\section*{Bulk-trap transfer loss: the assumption of instant capture}

A charge packet in a CCD register loses electrons to bulk traps that capture from it and emit after it has moved on. With instant capture, the loss per transfer is $N_t[\exp(-t_1/\tau)-\exp(-t_2/\tau)]$, and it is greatest at the emission time $\tau_0=(t_2-t_1)/\ln(t_2/t_1)$. This page derives that result, finds the step at which instant capture is used, and repeats the step with a finite capture rate. The first corrections to the worst-case loss and to $\tau_0$ are then evaluated for a model of phosphorus-vacancy traps in a parallel register.

\subsection*{Model and conventions}

We work with the following premises.

\begin{enumerate}
\item A long train of equal packets, each of $N_s$ electrons, passes through the register. In one transfer a packet meets $N_t$ identical, independent traps. Each trap holds at most one electron, and $f$ is the probability that it is full.
\item A packet covers a trap for a dwell time $t_d$. The times $t_1$ and $t_2$ are counted from the moment the packet leaves the trap, with $0<t_1<t_2$. The next packet arrives at $t_2$, so one cycle lasts $t_d+t_2$.
\item A full trap emits at the rate $k=1/\tau$, whether or not a packet covers it. An electron emitted during the dwell or before $t_1$ rejoins the packet. An electron emitted between $t_1$ and $t_2$ ends up in the empty wells between packets and counts as lost.
\item A trap captures nothing between packets.
\item The loss is a small enough fraction of $N_s$ that the electron density is taken as constant during the dwell and equal for all packets.
\end{enumerate}

The loss $L$ is the mean number of electrons that one packet loses in one transfer, once the occupancy repeats from cycle to cycle. The worst case is the maximum of $L$ over $\tau$, with all other times held fixed. We abbreviate
\begin{equation}
a=e^{-kt_1},\qquad b=e^{-kt_2},\qquad h=a-b .
\label{eq:abh}
\end{equation}
A prime denotes a derivative with respect to $k$, and a subscript $0$ denotes a value at $k_0=1/\tau_0$.

\subsection*{Where instant capture enters}

Let $F$ be the occupancy at the moment a packet leaves. Between packets $df/dt=-kf$, so the occupancy is $Fa$ at $t_1$ and $Fb$ when the next packet arrives. During its dwell that packet raises the occupancy from $Fb$ back to $F$, which costs it $F(1-b)$ electrons per trap. After leaving, it recovers the $F(1-a)$ electrons per trap that are emitted before $t_1$. The net loss is
\begin{equation}
L=N_t\,[F(1-b)-F(1-a)]=N_t\,F\,h .
\label{eq:balance}
\end{equation}

Nothing about the capture rate has been used so far. Instant capture enters at the next step, as the statement $F=1$:
\begin{equation}
L_{\mathrm{inst}}=N_t\left(e^{-t_1/\tau}-e^{-t_2/\tau}\right).
\label{eq:instant}
\end{equation}
Setting $F=1$ makes two claims. A trap that emits during the dwell is refilled before the packet leaves, and a trap that was empty when the packet arrived is filled within the dwell. Each claim will give its own correction term.

To find the worst case of Eq.~\eqref{eq:instant}, set $h'=-t_1a+t_2b$ to zero. The ratio $b/a=e^{-k(t_2-t_1)}$ falls monotonically from 1 to 0, so there is a single root,
\begin{equation}
t_1a_0=t_2b_0,\qquad \tau_0=\frac{t_2-t_1}{\ln(t_2/t_1)} .
\label{eq:tau0}
\end{equation}
Since $h$ is positive and tends to zero for both $k\to0$ and $k\to\infty$, this root is the maximum. Its height is $h_0=a_0(1-t_1/t_2)$.

The displacement of the maximum under a perturbation depends on the shape of the peak. With Eq.~\eqref{eq:tau0}, the next two derivatives are $h_0''=-t_1a_0(t_2-t_1)$ and $h_0'''=t_1a_0(t_2^2-t_1^2)$. Because $h_0'=0$, dividing them by $h_0$ gives the derivatives of the logarithm:
\begin{equation}
(\ln h)''_0=-t_1t_2,\qquad (\ln h)'''_0=t_1t_2\,(t_1+t_2).
\label{eq:curv}
\end{equation}

\subsection*{A finite capture rate}

Let the packet fill a volume $V$ uniformly, with the $N_t$ traps inside it. An empty trap with capture cross-section $\sigma$, among electrons of thermal velocity $v$, then captures at the rate
\begin{equation}
\frac{1}{\tau_c}=\sigma v\,\frac{N_s}{V}.
\label{eq:tc}
\end{equation}
During the dwell, capture and emission compete:
\begin{equation}
\frac{df}{dt}=\frac{1-f}{\tau_c}-kf .
\label{eq:rate}
\end{equation}
The occupancy relaxes at the rate $1/\tau_c+k$ towards the value $f_\infty$ at which the right-hand side vanishes. A trap with occupancy $f_{\mathrm{in}}$ at arrival therefore ends the dwell with occupancy $f_\infty+(f_{\mathrm{in}}-f_\infty)\,q$, where
\begin{equation}
f_\infty=\frac{1}{1+k\tau_c},\qquad q=\exp\!\left(-\frac{t_d}{\tau_c}-kt_d\right).
\label{eq:finfq}
\end{equation}

If packet $j$ leaves the trap with occupancy $F_j$, packet $j+1$ finds it with $f_{\mathrm{in}}=bF_j$. Successive departures are thus linked by
\begin{equation}
F_{j+1}=f_\infty(1-q)+qb\,F_j .
\label{eq:map}
\end{equation}
Any departure from the fixed point of this map shrinks by the factor $qb<1$ in each cycle, so the train reaches a periodic state from any initial occupancy. Solving for the fixed point and inserting it in Eq.~\eqref{eq:balance} gives
\begin{equation}
F=\frac{1}{1+k\tau_c}\,\frac{1-q}{1-qb},\qquad L=N_t\,F\,(a-b).
\label{eq:full}
\end{equation}

Both factors of $F$ lie between 0 and 1, and both tend to 1 as $\tau_c\to0$. Within the model, Eq.~\eqref{eq:instant} is therefore an upper bound on the loss at every emission time, and $N_th_0$ is an upper bound on the worst case.

\subsection*{First correction to the loss}

Define the two quantities
\begin{equation}
\epsilon_1=k\tau_c=\frac{\tau_c}{\tau},\qquad \epsilon_2=q\,(1-b).
\label{eq:eps}
\end{equation}
In terms of them, Eq.~\eqref{eq:full} can be rearranged without approximation to
\begin{equation}
1-F=\frac{1}{1+\epsilon_1}\left(\epsilon_1+\frac{\epsilon_2}{1-qb}\right).
\label{eq:deficit}
\end{equation}
For $\epsilon_1\ll1$ and $q\ll1$ we keep the terms of first order in each and drop their squares and products:
\begin{equation}
L\simeq N_t\,(a-b)\,(1-\epsilon_1-\epsilon_2).
\label{eq:first}
\end{equation}

The two terms correspond to the two claims contained in $F=1$. The term $\epsilon_1$ is, to first order, the fraction of traps that are empty because they have emitted and are waiting to capture again; it remains however long the dwell is. The term $\epsilon_2$ is the fraction $1-b$ of traps that were empty at arrival, multiplied by the factor $q$ that measures how incomplete the relaxation is.

As $\tau_c\to0$ at fixed $t_d$, the term $\epsilon_1$ falls linearly and $\epsilon_2$ falls exponentially, so $\epsilon_1$ is the leading correction in that limit. To find where the order reverses, put $u=t_d/\tau_c$ and equate the two terms at $k_0$:
\begin{equation}
u\,e^{-u}=\frac{t_d}{\tau_0}\,\frac{e^{t_d/\tau_0}}{1-b_0}.
\label{eq:cross}
\end{equation}
The left-hand side decreases monotonically from $1/e$ for $u>1$. If the right-hand side is below $1/e$, there is one root $u_\times>1$. Incomplete filling is the larger term for $1<u<u_\times$, and emission during the dwell is the larger term for $u>u_\times$.

\subsection*{First correction to the worst-case emission time}

Because $F$ depends on $k$, it also moves the maximum. The condition for the maximum is $(\ln h)'+(\ln F)'=0$. To first order $\ln F=-\epsilon_1-\epsilon_2$, and with $q'=-t_dq$ and $b'=-t_2b$ its slope is
\begin{equation}
(\ln F)'\simeq-\tau_c-q\,[\,t_2b-t_d(1-b)\,].
\label{eq:slope}
\end{equation}
Write $k=k_0+\delta k$. By Eq.~\eqref{eq:curv}, $(\ln h)'\simeq-t_1t_2\,\delta k$. The slope in Eq.~\eqref{eq:slope} is already of first order, so it is evaluated at $k_0$, where $t_2b_0=t_1a_0$. This gives
\begin{equation}
\delta k=-\frac{\tau_c+q_0\,[\,t_1a_0-t_d(1-b_0)\,]}{t_1t_2}.
\label{eq:dk}
\end{equation}
Since $\delta\tau/\tau_0=-\tau_0\,\delta k$ to first order, the worst-case emission time moves by
\begin{equation}
\frac{\delta\tau}{\tau_0}=\frac{\tau_0}{t_1t_2}\,\Big\{\tau_c+q_0\,[\,t_1a_0-t_d(1-b_0)\,]\Big\}.
\label{eq:shift}
\end{equation}

The term in $\tau_c$ moves the worst case to longer emission times, because slower emission leaves a larger fraction of the traps full during the dwell. The term in $q_0$ acts in the same direction if $t_1a_0>t_d(1-b_0)$, and in the opposite direction if the inequality is reversed.

The shift has a condition of its own. By Eq.~\eqref{eq:curv}, the first term omitted from $(\ln h)'$ is smaller than the one retained by the factor $(t_1+t_2)|\delta k|/2$. Equation~\eqref{eq:shift} therefore requires
\begin{equation}
\chi=(t_1+t_2)\,|\delta k|\ll1 .
\label{eq:chi}
\end{equation}
For $t_2\gg t_1$, and with the term in $q_0$ left out, this reads $\tau_c\ll t_1$. The capture time must thus be short compared with $t_1$ for the shift, whereas Eq.~\eqref{eq:first} compares it with $\tau$.

Moving from $k_0$ to the new maximum raises $\ln L$ by $t_1t_2\,\delta k^2/2$, which is of second order. The fractional reduction $D$ of the worst-case loss is therefore, to first order, the correction evaluated at $k_0$:
\begin{equation}
D\equiv1-\frac{L_{\max}}{N_th_0}\simeq\frac{\tau_c}{\tau_0}+q_0\,(1-b_0).
\label{eq:D}
\end{equation}

For comparison with these expansions, the maximum of the unexpanded loss in Eq.~\eqref{eq:full} satisfies $(\ln L)'=0$, that is
\begin{equation}
\frac{t_2-t_1}{e^{k(t_2-t_1)}-1}-t_1-\frac{\tau_c}{1+k\tau_c}+\frac{t_d\,q}{1-q}-\frac{(t_d+t_2)\,qb}{1-qb}=0 .
\label{eq:stationary}
\end{equation}
The values labelled ``full'' below come from the numerical root of this equation between $k_0/2$ and $2k_0$.

\subsection*{Size of the correction in a parallel register}

Take $t_1=20\ \mu\mathrm{s}$ and $t_2=10\ \mathrm{ms}$. Instant capture then gives $\tau_0=1.606\ \mathrm{ms}$, with $a_0=0.9876$ and $b_0=0.00198$. The worst-case loss is $h_0=0.9856$ electrons per trap and transfer.

We represent the phosphorus-vacancy centre by the one-level trap of the model, with an assumed cross-section $\sigma=10^{-15}\ \mathrm{cm^2}$ and an assumed thermal velocity $v=10^{7}\ \mathrm{cm/s}$. We also assume a dwell time $t_d=10\ \mu\mathrm{s}$ and a packet volume $V=10\ \mu\mathrm{m}^3$. The volume is taken to be independent of $N_s$, so that $N_t$ is the same for all packet sizes. The corrections that follow rest on these assumed values and are results for the model trap.

For a packet of $N_s=1000$ electrons, Eq.~\eqref{eq:tc} gives $\tau_c=1\ \mu\mathrm{s}$. At $\tau_0$ the two terms are $\epsilon_1=0.0623\,\%$ and $\epsilon_2=0.00450\,\%$. By Eq.~\eqref{eq:D} the worst-case loss falls by $0.0668\,\%$, against a full value of $0.0665\,\%$. By Eq.~\eqref{eq:shift} the worst-case emission time rises by $0.803\,\%$, to $1.619\ \mathrm{ms}$. The full rise is $0.790\,\%$, and the expansion parameter is $\chi=0.050$.

For this packet the position of the peak changes, in relative terms, more than ten times as much as its height. The factor comes from the flatness of the peak. The term in $\tau_c$ of Eq.~\eqref{eq:shift} equals $\epsilon_1\,\tau_0^2/(t_1t_2)$, and $\tau_0^2/(t_1t_2)=12.9$ is the inverse of the magnitude of the curvature of $\ln h$ against $\ln\tau$. The shift affects the loss itself at second order: evaluating Eq.~\eqref{eq:full} at $\tau_0$ instead of at the displaced maximum underestimates the loss by $t_1t_2\,\delta k^2/2$, or $2.5$ parts per million.

The table repeats the calculation for other packet sizes, with $\epsilon_1$ and $\epsilon_2$ evaluated at $\tau_0$.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$N_s$ & $\tau_c$ & $\epsilon_1$ & $\epsilon_2$ & $D$, full & $\delta\tau/\tau_0$, first order & $\delta\tau/\tau_0$, full \\
 & ($\mu$s) & (\%) & (\%) & (\%) & (\%) & (\%) \\
\hline
$100$ & $10$ & $0.623$ & $36.5$ & $36.9$ & $10.9$ & $11.4$ \\
$200$ & $5$ & $0.311$ & $13.4$ & $13.7$ & $5.07$ & $5.08$ \\
$500$ & $2$ & $0.125$ & $0.668$ & $0.791$ & $1.66$ & $1.61$ \\
$1000$ & $1$ & $0.0623$ & $0.00450$ & $0.0665$ & $0.803$ & $0.790$ \\
$2000$ & $0.500$ & $0.0311$ & $2.04 \times 10^{-7}$ & $0.0311$ & $0.401$ & $0.398$ \\
\hline
\end{tabular}
\end{center}

In every row the sum $\epsilon_1+\epsilon_2$ reproduces the full $D$ to within one part in a hundred. Here $t_1a_0>t_d(1-b_0)$, so both terms of Eq.~\eqref{eq:shift} lengthen the worst-case emission time. The first row has $q_0=0.37$ and $\chi=0.68$, which puts it outside the premises of Eq.~\eqref{eq:shift}; its shift is to be read from the last column.

The plot below shows the full reduction $D$ of the worst-case loss against the packet size, together with $\epsilon_1$ and $\epsilon_2$ evaluated at $\tau_0$, for $t_d=10\ \mu\mathrm{s}$, $V=10\ \mu\mathrm{m}^3$ and the other parameters as above. For small packets $D$ follows $\epsilon_2$, which falls exponentially with $N_s$. Beyond the crossing of the two terms at $u=u_\times$, it approaches $\epsilon_1$, which falls only as $1/N_s$.

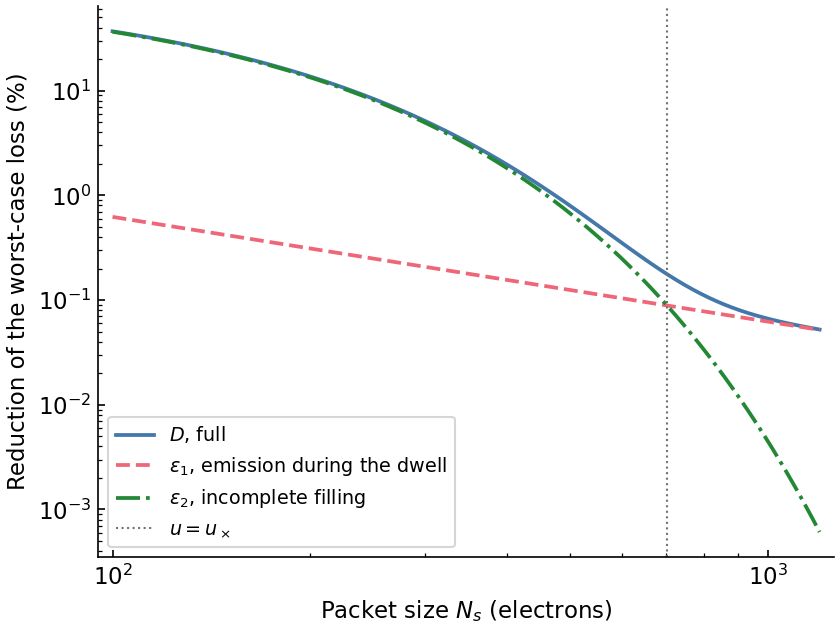

The root of Eq.~\eqref{eq:cross} is $u_\times=7.02$, which corresponds to a packet of $702$ electrons. In the two rows above this size, emission during the dwell is the larger correction, and instant capture gives both the worst-case loss and the worst-case emission time to within one per cent. In the three rows below it, incomplete filling is the larger correction to the loss. For $100$ electrons it lowers the worst-case loss by more than a third, to $0.622$ electrons per trap and transfer, and the maximum lies at $\tau=1.79\ \mathrm{ms}$.